Thin-film AlGaInP chip in silicone: the photon gas and its two unequal halves

THE LINE UNDER COMMENT

Escape : bulk absorption : mirror loss = T/(4n²) : αd : (1 − R)/4

η₀ = T / [T + 4n²αd + n²(1 − R)]

The chip is a wide slab of thickness d with a textured top face in silicone and a mirror below. Light leaving through the side walls is left out. The index n is relative: n = n_c/n_s, with n_c for the semiconductor and n_s for the silicone. T is the fraction of isotropic light falling on the texture from the silicone side that enters the chip. R is the reflectance of the mirror for isotropic light from inside, and α is the absorption coefficient averaged over the thickness. An absorbed photon counts as lost, and a photon that enters the silicone does not return. The extraction efficiency η is the fraction of the photons emitted by the active layer that enter the silicone; η₀ is its value according to the line above.

The assumption examined here is that the gas is equally dense in its upward and downward directions.

COMMENT 1. Beside the factor 1/4

Let N be the number of photons per volume and v their speed in the chip. In an isotropic gas, each unit of solid angle holds N/(4π) photons per volume. Those travelling at angle θ to the normal cross a horizontal plane at the rate v cos θ per unit density. Summing over one hemisphere gives

J = (Nv/4π) · 2π ∫ cos θ sin θ dθ = Nv/4, with θ from 0 to π/2.

This is the number of hits per area and time on either face. The bulk absorbs αvN photons per volume and time, hence αvNd = 4αdJ per area. The speed v has dropped out of the comparison with the faces, because every loss is now a multiple of J.

COMMENT 2. Beside the factor 1/n²

Let p be the probability that a photon of the isotropic gas escapes when it hits the texture. Take the texture to be free of absorption and place it in thermal equilibrium between chip and silicone. At a given frequency, the isotropic photon flux on each side is proportional to the square of the index there. No net flux may cross, so p n_c² = T n_s², and therefore

p = T/n².

The shape of the texture enters through T. For a smooth face with one transmittance T at all angles inside the escape cone, the same result follows from the cone alone: its share of the hits is sin²θ_c = 1/n².

COMMENT 3. Beside the sum in the denominator

Write ρ = 1 − R for the loss per hit on the mirror, and L = 4αd + ρ for the two unwanted losses together. If G photons are emitted per area and time, the steady state requires

G = (p + 4αd + ρ) J,

and the escaping share is

η₀ = pJ/G = p/(p + L).

Multiplying numerator and denominator by n² returns the line under comment.

COMMENT 4. Where the assumption enters

It enters when the same J = Nv/4 is used for the hits on both faces. That step gives half of the photons to the upward hemisphere and half to the downward one, right up to each face. Such a gas has no net flux through any horizontal plane. Yet a net flux pJ must pass through the plane just below the texture, since that is the light being extracted. The two statements agree in the limit p → 0. The same conflict stands at the mirror, with ρ in place of p.

COMMENT 5. What is dropped and what is kept

Let F↑ and F↓ be the upward and downward fluxes, now allowed to differ. Within each hemisphere, the light is still taken to be spread evenly over all directions. The values of p and R therefore stay as they are, because they refer to light arriving evenly from one hemisphere.

A hemisphere carrying the flux F holds 2F/v photons per volume. The total density is then N = 2(F↑ + F↓)/v, and the quantity J = Nv/4 becomes the mean of the two fluxes:

J = (F↑ + F↓)/2.

COMMENT 6. The hits on a face that removes light

Let a face remove the fraction f of the photons that hit it, and let A be the arriving flux. The departing flux is (1 − f)A, so the mean at the face is J = (1 − f/2)A. The loss at the face is

fA = f J/(1 − f/2) = J (f + f²/2 + …).

For a given density, a face that removes light is therefore hit more often than Nv/4 states. The departing half is depleted, so the arriving half must hold more than half of the photons.

COMMENT 7. Why one J serves both faces

Measure the height z upward from the mirror. Each hemisphere loses 2αF per volume and time, so away from the active layer

dF↑/dz = −2αF↑ and dF↓/dz = +2αF↓.

With the net upward flux K = F↑ − F↓, these give

dJ/dz = −αK and dK/dz = −4αJ.

At the faces, K is J times a quantity of first order in p or ρ. Between a face and the active layer it changes by at most a term of first order in αd. The variation of J across the slab is αd times K, and is therefore of second order.

The active layer, taken as a thin plane at height s, sends G/2 upward and G/2 downward. On crossing it from below, F↑ rises by G/2 and F↓ falls by G/2. Their mean J passes through without a step.

COMMENT 8. The first correction

With a common J and the loss of Comment 6 at each face, the balance becomes

G = J [p/(1 − p/2) + 4αd + ρ/(1 − ρ/2)].

The escaping share, to the first order beyond η₀, is η = η₀(1 + δ). The numerator grows by the relative amount p/2. The denominator grows by (p² + ρ²)/2, relative to p + L. Hence

δ = p/2 − (p² + ρ²)/[2(p + L)] = (pL − ρ²)/[2(p + L)].

In the symbols of the original line,

δ = [T(4αd + 1 − R) − n²(1 − R)²] / {2[T + 4n²αd + n²(1 − R)]}.

If p, αd and ρ are all reduced by a common factor, η₀ stays the same and δ shrinks by that factor. This is the sense in which the line is a weak-loss limit: in this limit, escape is reduced along with the two unwanted losses.

COMMENT 9. A second route, by counting passes

The flux equations give an attenuation e^(−2αd) per pass. Of the emitted photons, the fraction that reaches the texture for a first time is

S = ½[e^(−2α(d − s)) + R e^(−2α(d + s))].

A photon that hits the texture comes back to it with probability (1 − p)R e^(−4αd). Summing the geometric series of hits gives

η = pS / [1 − (1 − p)R e^(−4αd)].

To first order, S = 1 − L/2, and the height s has cancelled. To second order, the denominator is p + L − pL − 4αdρ − 8(αd)². The relative correction is therefore

δ = [pL + 4αdρ + 8(αd)²]/(p + L) − L/2.

Inserting L² = 16(αd)² + 8αdρ + ρ² turns this into the δ of Comment 8.

COMMENT 10. The size in an AlGaInP chip in silicone

The following values are assumed for a model chip: n_c = 3.3, n_s = 1.4, T = 0.9, α = 20 cm⁻¹, d = 5000 nm and R = 0.95. For the pass count, the active layer is assumed to lie at s/d = 0.6.

Relative index squared, n²: 5.56
Escape per hit, p: 0.162
Bulk term, 4αd: 0.0400
Mirror term, ρ: 0.0500

The flux leaving the texture downward is 83.8 % of the flux arriving there. At the mirror, the corresponding figure is 95.0 %. In this model, the texture is the face where the two hemispheres differ more.

Efficiency from the original line, η₀: 64.3 %
First correction, δ: 2.40 % of η₀
Corrected efficiency, η₀(1 + δ): 65.8 %
Efficiency from the pass count: 65.9 %

The correction raises the efficiency by 1.54 percentage points. What the pass count adds to it is less than a tenth of that rise.

The small total hides two larger parts. The more frequent hits on the texture contribute +8.10 %. The larger total drain on the gas takes back 5.70 %, since a faster drain lowers the density that a given emission can sustain.

COMMENT 11. The sign, and the part played by silicone

The correction is positive as long as pL > ρ². With p and αd held fixed, it vanishes at

ρ = ½[p + √(p² + 16αd p)].

For the model chip, this means a mirror reflectance of 0.805. Above that reflectance, the first correction raises the efficiency; below it, the correction lowers the efficiency, because the more frequent hits on the mirror then outweigh those on the texture.

The relative correction to η₀ is plotted against R, once as δ and once from the pass count, with n_c = 3.3, n_s = 1.4, T = 0.9, α = 20 cm⁻¹, d = 5000 nm and s/d = 0.6 held fixed. Above its zero, δ passes through a maximum and is smaller again, but still positive, for a perfect mirror. The pass count stays close to δ at high reflectance and falls below it towards the poorest mirrors shown.

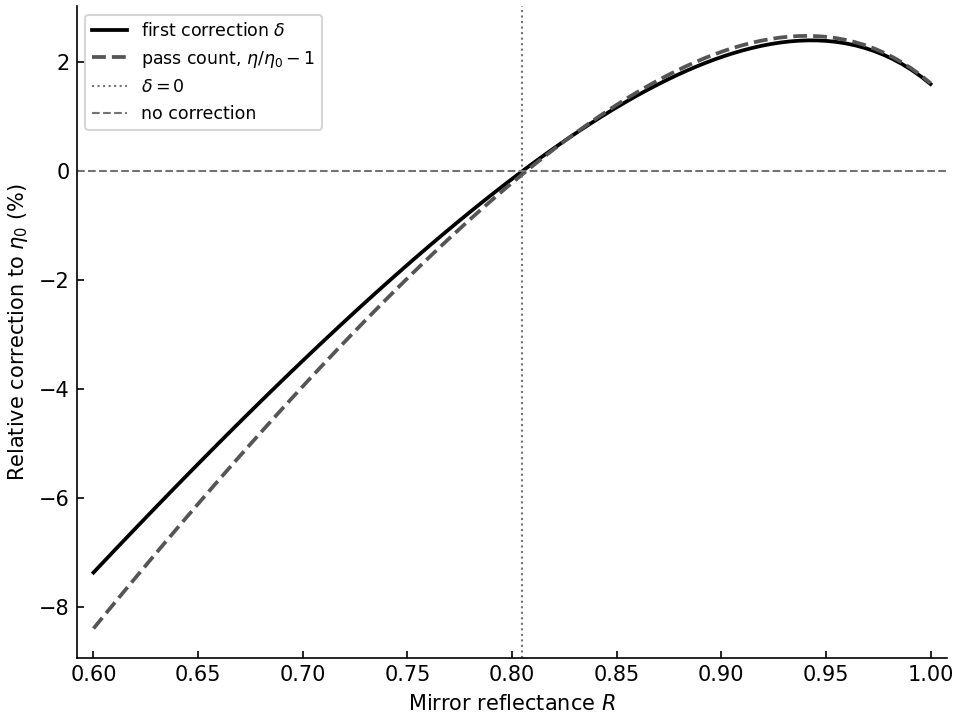

The dependence on escape follows from

∂δ/∂p = (L² + ρ²)/[2(p + L)²] > 0.

At fixed T, a higher encapsulant index raises p = T n_s²/n_c², and δ rises with it. If the silicone of the model is replaced by a medium of index 1 with the same T, δ falls from 2.40 % to 1.43 %.

COMMENT 12. When the line is read backwards

Suppose that the efficiency is known and α is sought. Solving the original line for α gives

α = [p/η − p − ρ]/(4d).

With the pass-count efficiency of the model chip, this returns 17.0 cm⁻¹ in place of the 20 cm⁻¹ that was put in. The relative error in α is 15.2 %, larger than the relative correction to η. The reason is that the whole surplus of extracted light is booked as missing bulk absorption, which is a small term in the balance. Solving the balance of Comment 8 for α instead takes the unequal hemispheres into account:

α = {[p/(1 − p/2)](1/η − 1) − ρ/(1 − ρ/2)}/(4d).

For the same efficiency, it returns 20.0 cm⁻¹.